# Random telegraph current from one trap near a carbon nanotube transistor

## 1. Setting, conventions, result

**Trap.** One trap sits near the channel of a carbon nanotube transistor and exchanges electrons with the channel. Its electron number is $n=0$ (empty) or $n=1$ (filled).

**Current.** The drain current follows the trap without delay:

$$I(t)=I_0+\Delta I\,n(t).$$

Here $\Delta I$ is the current with the trap filled minus the current with it empty. Its sign may be either. The gate and drain voltages are fixed, and $I_0$ and $\Delta I$ are constants.

**Dwell times.** An empty dwell ends in a capture and has mean $\tau_c$. A filled dwell ends in an emission and has mean $\tau_e$. The dwells are independent, with probability densities

$$\frac{e^{-t/\tau_c}}{\tau_c}\ \text{(empty)},\qquad \frac{e^{-t/\tau_e}}{\tau_e}\ \text{(filled)}.$$

**Occupancy.** The process is stationary, and $f$ is the probability of finding the trap filled. The letter $f$ never means frequency here. Frequency is $\nu$, and $\omega=2\pi\nu$.

**Spectrum.** $E[\cdot]$ is the ensemble mean and $\delta I=I-E[I]$. The spectral density is one-sided, per unit of $\nu$, with $\nu>0$:

$$S(\nu)=\lim_{\Theta\to\infty}\frac{2}{\Theta}\,E\left|\int_0^\Theta \delta I(t)\,e^{-i\omega t}\,dt\right|^2 .$$

**Energies.** The empty trap has $g_0$ states of energy $E_0$, and the filled trap has $g_1$ states of energy $E_1$. Define $E_t=E_1-E_0$ and $g=g_1/g_0$. The channel near the trap has temperature $T$ and Fermi level $E_F$.

**Abbreviation.**

$$\frac1\tau=\frac1{\tau_c}+\frac1{\tau_e},\qquad \tau=\frac{\tau_c\tau_e}{\tau_c+\tau_e}.$$

**Result.**

$$S(\nu)=\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\left[(1/\tau_c+1/\tau_e)^2+\omega^2\right]},$$

$$E[\delta I^2]=\Delta I^2 f(1-f),\qquad \frac{\tau_c}{\tau_e}=\frac{1-f}{f}=\frac1g\,e^{(E_t-E_F)/k_BT}.$$

**Model for the numbers.** The temperature is 300 K. The following parameters are assumed: $\tau_c$ = 6 ms, $\tau_e$ = 2 ms, $|\Delta I|$ = 20 nA, $g_0$ = 1 and $g_1$ = 2. All numbers below belong to this model.

## 2. Route 1: rate equation and correlation function

The plan is to find how the occupancy relaxes, form the correlation function, and transform it.

### From dwell times to a rate equation

An empty dwell survives to age $t$ with probability $e^{-t/\tau_c}$. The probability per unit time that it ends at age $t$, given survival so far, is

$$\frac{e^{-t/\tau_c}/\tau_c}{e^{-t/\tau_c}}=\frac1{\tau_c}.$$

The age has dropped out. The same step gives $1/\tau_e$ for a filled dwell. The present state therefore fixes the statistics of the future, and the probability $p(t)$ of a filled trap obeys

$$\frac{dp}{dt}=\frac{1-p}{\tau_c}-\frac{p}{\tau_e}=\frac1{\tau_c}-\frac p\tau .$$

### Stationary occupancy

Setting $dp/dt=0$ gives

$$f=\frac{\tau}{\tau_c}=\frac{\tau_e}{\tau_c+\tau_e},\qquad 1-f=\frac{\tau_c}{\tau_c+\tau_e},\qquad \frac{1-f}{f}=\frac{\tau_c}{\tau_e}.$$

In the model $f$ = 0.250.

### Relaxation

The deviation $p-f$ obeys $d(p-f)/dt=-(p-f)/\tau$, so

$$p(t)=f+[p(0)-f]\,e^{-t/\tau}.$$

Both directions of transfer contribute to the decay, which is why the two rates add in $1/\tau$. In the model $\tau$ = 1.50 ms.

If the trap is filled at time zero, then $p(0)=1$, and the probability of finding it filled at the later time $t$ is

$$P_{11}(t)=f+(1-f)\,e^{-t/\tau}.$$

### Correlation function and variance

The product $n(0)n(t)$ equals 1 if the trap is filled at both times and 0 otherwise. Hence $E[n(0)n(t)]=f\,P_{11}(t)$. Subtract the squared mean $f^2$ and multiply by $\Delta I^2$:

$$C(t)=E[\delta I(0)\,\delta I(t)]=\Delta I^2 f(1-f)\,e^{-|t|/\tau}.$$

Stationarity makes $C$ even, which gives the modulus. At $t=0$,

$$E[\delta I^2]=\Delta I^2 f(1-f).$$

The root-mean-square fluctuation in the model is 8.66 nA.

### From correlation to spectrum

Write the squared modulus in the definition of $S$ as a double integral over $t$ and $t'$. The integrand depends on $u=t-t'$ alone. The length of the window available to a given $u$ is $\Theta-|u|$, so

$$S=\lim_{\Theta\to\infty}2\int_{-\Theta}^{\Theta}\left(1-\frac{|u|}{\Theta}\right)C(u)\,e^{-i\omega u}\,du .$$

Since $C$ is absolutely integrable, the bracket may be replaced by 1 in the limit. Since $C$ is even,

$$S=4\int_0^\infty C(u)\cos\omega u\,du .$$

This is the Wiener–Khinchin relation in the one-sided convention. The integral needed is

$$\int_0^\infty e^{-u/\tau}\cos\omega u\,du=\frac{1/\tau}{1/\tau^2+\omega^2}.$$

Therefore

$$S=4\,\Delta I^2\,\frac{f(1-f)}{\tau}\,\frac{1}{1/\tau^2+\omega^2}.$$

The prefactor simplifies:

$$\frac{f(1-f)}{\tau}=\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}\cdot\frac{\tau_c+\tau_e}{\tau_c\tau_e}=\frac1{\tau_c+\tau_e}.$$

Insertion gives the stated spectrum.

### Occupancy from equilibrium

Let the trap be weakly coupled to the channel, with the channel acting as a reservoir of heat and electrons. The grand canonical weights are

$$\text{empty: } g_0\,e^{-E_0/k_BT},\qquad \text{filled: } g_1\,e^{-(E_1-E_F)/k_BT}.$$

Their ratio is

$$\frac{1-f}{f}=\frac{g_0}{g_1}\,e^{(E_1-E_0-E_F)/k_BT}=\frac1g\,e^{(E_t-E_F)/k_BT}.$$

The stationary solution of the rate equation identifies the left side with $\tau_c/\tau_e$. This completes route 1.

### Numbers and reading

- **Level position.** Solving for the energy gives $E_t-E_F=k_BT\ln(g\tau_c/\tau_e)$ = 46.3 meV. The level lies above $E_F$.
- **Half occupancy.** The product $f(1-f)$ is largest at $f=1/2$. There $E_t-E_F=k_BT\ln g$ = 17.9 meV, which is not zero because $g\neq1$.
- **Plateau.** For $\omega\tau\to0$, $S\to4\Delta I^2f(1-f)\tau$ = 0.450 nA² s, equivalently nA²/Hz.
- **Corner.** $S$ falls to half its plateau at $\omega\tau=1$, or $\nu=1/(2\pi\tau)$ = 106 Hz.
- **Inversion.** If $\Delta I$ is known, the plateau $S_0$ and the corner give $f(1-f)=S_0/(4\Delta I^2\tau)$. This quadratic has the roots 0.250 and 0.750. They are $f$ and $1-f$ in an order that the spectrum does not reveal, since $S$ is unchanged when $\tau_c$ and $\tau_e$ are exchanged.
- **Removing the ambiguity.** A time record with known sign of $\Delta I$ shows which current level is the filled one. Then $\tau_c=\tau/f$ and $\tau_e=\tau/(1-f)$.

## 3. Route 2: counting jumps

The plan is to compute the Fourier integral of a long record directly from its jumps. Neither the rate equation nor the correlation function is used. The trap energies enter through transition rates instead of equilibrium weights.

### Cycle rate, occupancy, variance

One cycle is an empty dwell followed by a filled dwell, with mean length $\tau_c+\tau_e$. By the renewal theorem, captures in the stationary process occur at the mean rate

$$r=\frac1{\tau_c+\tau_e}.$$

Emissions occur at the same mean rate, because the two kinds of jump alternate. In the model $r$ = 125 s⁻¹.

Each cycle contributes a mean filled time $\tau_e$. The filled fraction of time is therefore

$$f=r\tau_e=\frac{\tau_e}{\tau_c+\tau_e},\qquad \frac{1-f}{f}=\frac{\tau_c}{\tau_e}.$$

Because $n^2=n$, the variance of $n$ is $f-f^2$. Hence $E[\delta I^2]=\Delta I^2f(1-f)$.

### Fourier integral as a sum over jumps

Let the jumps in the window $0<t<\Theta$ occur at times $t_j$, with $s_j=+1$ for a capture and $s_j=-1$ for an emission. Integration by parts at $\omega>0$ gives

$$\int_0^\Theta (n-f)\,e^{-i\omega t}dt=\frac{J+b}{i\omega},\qquad J=\sum_j s_j\,e^{-i\omega t_j},$$

$$b=[n(0)-f]-[n(\Theta)-f]\,e^{-i\omega\Theta},\qquad |b|\le2 .$$

The quantities $|J+b|^2$ and $|J|^2$ differ by at most $4|J|+4$. The mean square $E|J|^2$, computed below, grows in proportion to $\Theta$, so $E|J|$ grows no faster than $\sqrt\Theta$. After division by $\Theta$ the end terms vanish in the limit, and

$$S=\frac{2\,\Delta I^2}{\omega^2}\lim_{\Theta\to\infty}\frac{E|J|^2}{\Theta}.$$

### What follows a given jump

Start from a capture. The next jump is an emission, the one after it a capture, and so on. Let $h_c(u)\,du$ be the expected number of later captures minus the expected number of later emissions between delays $u$ and $u+du$.

The Laplace transforms of the dwell densities are

$$L_c(s)=\frac1{1+s\tau_c},\qquad L_e(s)=\frac1{1+s\tau_e}.$$

The delay to a later jump is a sum of independent dwells, so its transform is a product. With alternating signs,

$$\hat h_c(s)=-L_e+L_eL_c-L_e^2L_c+\dots=-\frac{L_e(1-L_c)}{1-L_eL_c}.$$

The series converges for $s>0$, where $0<L_eL_c<1$. Insert the two transforms:

$$1-L_c=\frac{s\tau_c}{1+s\tau_c},\qquad 1-L_eL_c=\frac{s(\tau_c+\tau_e+s\tau_c\tau_e)}{(1+s\tau_c)(1+s\tau_e)}.$$

The factors $s$, $1+s\tau_c$ and $1+s\tau_e$ cancel:

$$\hat h_c(s)=-\frac{\tau_c}{\tau_c+\tau_e+s\tau_c\tau_e}=-\frac{1/\tau_e}{s+1/\tau}.$$

The inverse transform is

$$h_c(u)=-\frac1{\tau_e}\,e^{-u/\tau}.$$

For a starting emission, let $h_e$ be the corresponding density of later emissions minus later captures. Exchanging the labels gives $h_e(u)=-(1/\tau_c)\,e^{-u/\tau}$. The sum is

$$h_c(u)+h_e(u)=-\frac1\tau\,e^{-u/\tau}.$$

The minus sign says that a jump is followed by an excess of jumps of the opposite sign. The excess dies out with time constant $\tau$.

### Mean square of the jump sum

Separate equal and unequal jumps:

$$|J|^2=\sum_j s_j^2+2\,\mathrm{Re}\sum_{j<l}s_js_l\,e^{-i\omega(t_l-t_j)}.$$

The first sum is the number of jumps, with mean $2r\Theta$. In the second sum the earlier jump is a capture at rate $r$ or an emission at rate $r$, and $h_c$ or $h_e$ supplies the signed density of later partners:

$$E|J|^2=2r\Theta+2r\,\mathrm{Re}\int_0^\Theta dt\int_0^{\Theta-t}du\,[h_c(u)+h_e(u)]\,e^{-i\omega u}.$$

The inner integral equals

$$-\frac{1/\tau}{1/\tau+i\omega}\left[1-e^{-(1/\tau+i\omega)(\Theta-t)}\right].$$

The exponential term, integrated over $t$, stays bounded as $\Theta\to\infty$. It drops out after division by $\Theta$. Thus

$$\lim_{\Theta\to\infty}\frac{E|J|^2}{\Theta}=2r\left[1-\mathrm{Re}\,\frac{1/\tau}{1/\tau+i\omega}\right]=2r\left[1-\frac{1/\tau^2}{1/\tau^2+\omega^2}\right]=\frac{2r\,\omega^2}{1/\tau^2+\omega^2}.$$

### Spectrum

The factor $\omega^2$ cancels the one from integration by parts:

$$S=\frac{4r\,\Delta I^2}{1/\tau^2+\omega^2}=\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\left[(1/\tau_c+1/\tau_e)^2+\omega^2\right]}.$$

**Normalisation check.** With $\omega=2\pi\nu$,

$$\int_0^\infty S\,d\nu=4r\,\Delta I^2\cdot\frac\tau4=\Delta I^2\,r\tau=\Delta I^2f(1-f).$$

The area equals the variance found by counting cycles.

**High-frequency side.** For $\omega\tau\to\infty$, $\omega^2S\to4r\Delta I^2$. The tail therefore measures the cycle rate if $\Delta I$ is known. At 1000 Hz the full formula gives 0.00501 nA² s, and the tail formula $4r\Delta I^2/\omega^2$ gives 0.00507 nA² s. Their relative difference is $1/(\omega\tau)^2$ = 1.13 %.

The spectrum bends from its plateau to the $1/\omega^2$ tail, and the two limiting lines cross at the corner frequency, where the full formula lies at half of their common value. Plotted is $S(\nu)$ on logarithmic axes, with $\tau_c$ = 6 ms, $\tau_e$ = 2 ms and $|\Delta I|$ = 20 nA held fixed.

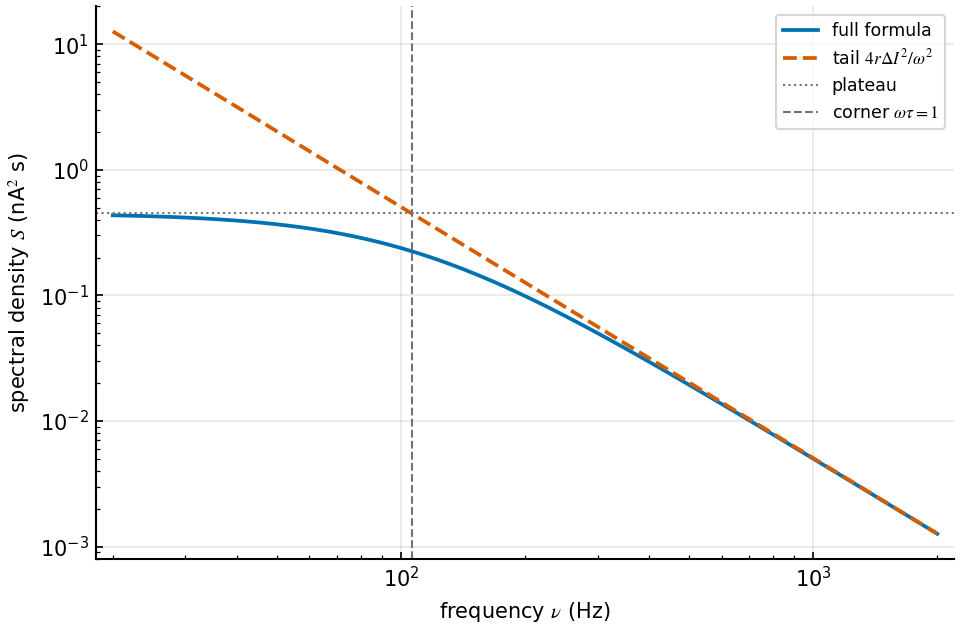

### Dwell-time ratio from transition rates

Let $a$ be a state of trap plus channel electrons with energy $E_a$, and $b$ another with energy $E_b$. A weak perturbation $V$ couples them and exchanges energy with a lattice bath at temperature $T$. The bath levels $\varepsilon_\mu$ are the same for both charge states, with populations $p_\mu\propto e^{-\varepsilon_\mu/k_BT}$. Fermi's golden rule gives

$$w_{a\to b}=\frac{2\pi}{\hbar}\sum_{\mu,\nu'}p_\mu\,|V_{b\nu',a\mu}|^2\,\delta(E_a+\varepsilon_\mu-E_b-\varepsilon_{\nu'}).$$

The reverse rate has the same matrix elements and the same delta function, with $p_{\nu'}$ in place of $p_\mu$. The delta function sets $\varepsilon_{\nu'}-\varepsilon_\mu=E_a-E_b$, so $p_{\nu'}=p_\mu e^{-(E_a-E_b)/k_BT}$. Hence

$$\frac{w_{a\to b}}{w_{b\to a}}=e^{(E_a-E_b)/k_BT}.$$

Apply this to the capture of an electron from channel state $q$ of energy $E_q$. The trap goes from empty state $i$ to filled state $j$. Then $E_a-E_b=E_0+E_q-E_1=E_q-E_t$, and

$$w^{\rm cap}_{qij}=e^{(E_q-E_t)/k_BT}\,w^{\rm em}_{qij}.$$

Capture needs an occupied channel state, and emission needs a vacant one. Let $F_q$ be the Fermi–Dirac occupancy. If the degenerate trap states are equally likely throughout a dwell,

$$\frac{g_0}{\tau_c}=\sum_{qij}F_q\,w^{\rm cap}_{qij},\qquad \frac{g_1}{\tau_e}=\sum_{qij}(1-F_q)\,w^{\rm em}_{qij}.$$

The Fermi–Dirac function satisfies $F_q=(1-F_q)\,e^{(E_F-E_q)/k_BT}$. Each capture term is therefore

$$F_q\,w^{\rm cap}_{qij}=e^{(E_F-E_t)/k_BT}\,(1-F_q)\,w^{\rm em}_{qij}.$$

The channel energy $E_q$ has cancelled, so the density of states of the nanotube does not affect the ratio. Summation gives $g_0/\tau_c=e^{(E_F-E_t)/k_BT}\,g_1/\tau_e$, or

$$\frac{\tau_c}{\tau_e}=\frac1g\,e^{(E_t-E_F)/k_BT}.$$

This completes route 2.

## 4. What each route assumes

### Both routes

- One trap has two charge states, and $\Delta I$ is constant and follows $n$ without delay.
- The process is stationary, and its dwells are independent and exponentially distributed.
- The spectrum and the variance use no equilibrium premise. They hold for any positive $\tau_c$ and $\tau_e$, including a channel driven by a drain voltage.
- The relation to $E_t-E_F$ does need a single temperature and a single Fermi level in the channel region that exchanges electrons with the trap.

### Route 1

- Exponential dwells enter at the start, where they make the escape rates independent of age.
- The correlation function must be absolutely integrable. The exponential decay of $C(t)$ ensures it.
- The energy relation assumes weak coupling and grand canonical equilibrium. It uses no transition mechanism and does not require independent channel electrons.

### Route 2

- The frequency is positive, because the derivation divides by $\omega$.
- The energy relation assumes golden-rule transitions, a thermal bath with the same levels for both charge states, independent channel electrons with Fermi–Dirac occupancy, and equally likely degenerate trap states.
- Exponential dwells enter late, when $L_c$ and $L_e$ are inserted. Keep these transforms general and let $h_c+h_e$ be absolutely integrable. Then the same steps give

$$S=\frac{4r\,\Delta I^2}{\omega^2}\,\mathrm{Re}\left[\frac{(1-L_c)(1-L_e)}{1-L_cL_e}\right]_{s=i\omega}.$$

**What the exponential premise does.** Replace each dwell by two successive exponential stages of mean $a$. Then $L_c=L_e=(1+sa)^{-2}$ and $r=1/(4a)$, and the general form becomes

$$S=\Delta I^2\,a\,\frac{2+(\omega a)^2}{4+(\omega a)^4}.$$

This spectrum rises from its low-frequency limit to a maximum at $(\omega a)^2=2\sqrt2-2$, where it is $(1+\sqrt2)/2$ = 1.21 times that limit. The Machlup spectrum falls steadily with frequency. Two charge states alone therefore do not imply it; the distribution of dwell times matters.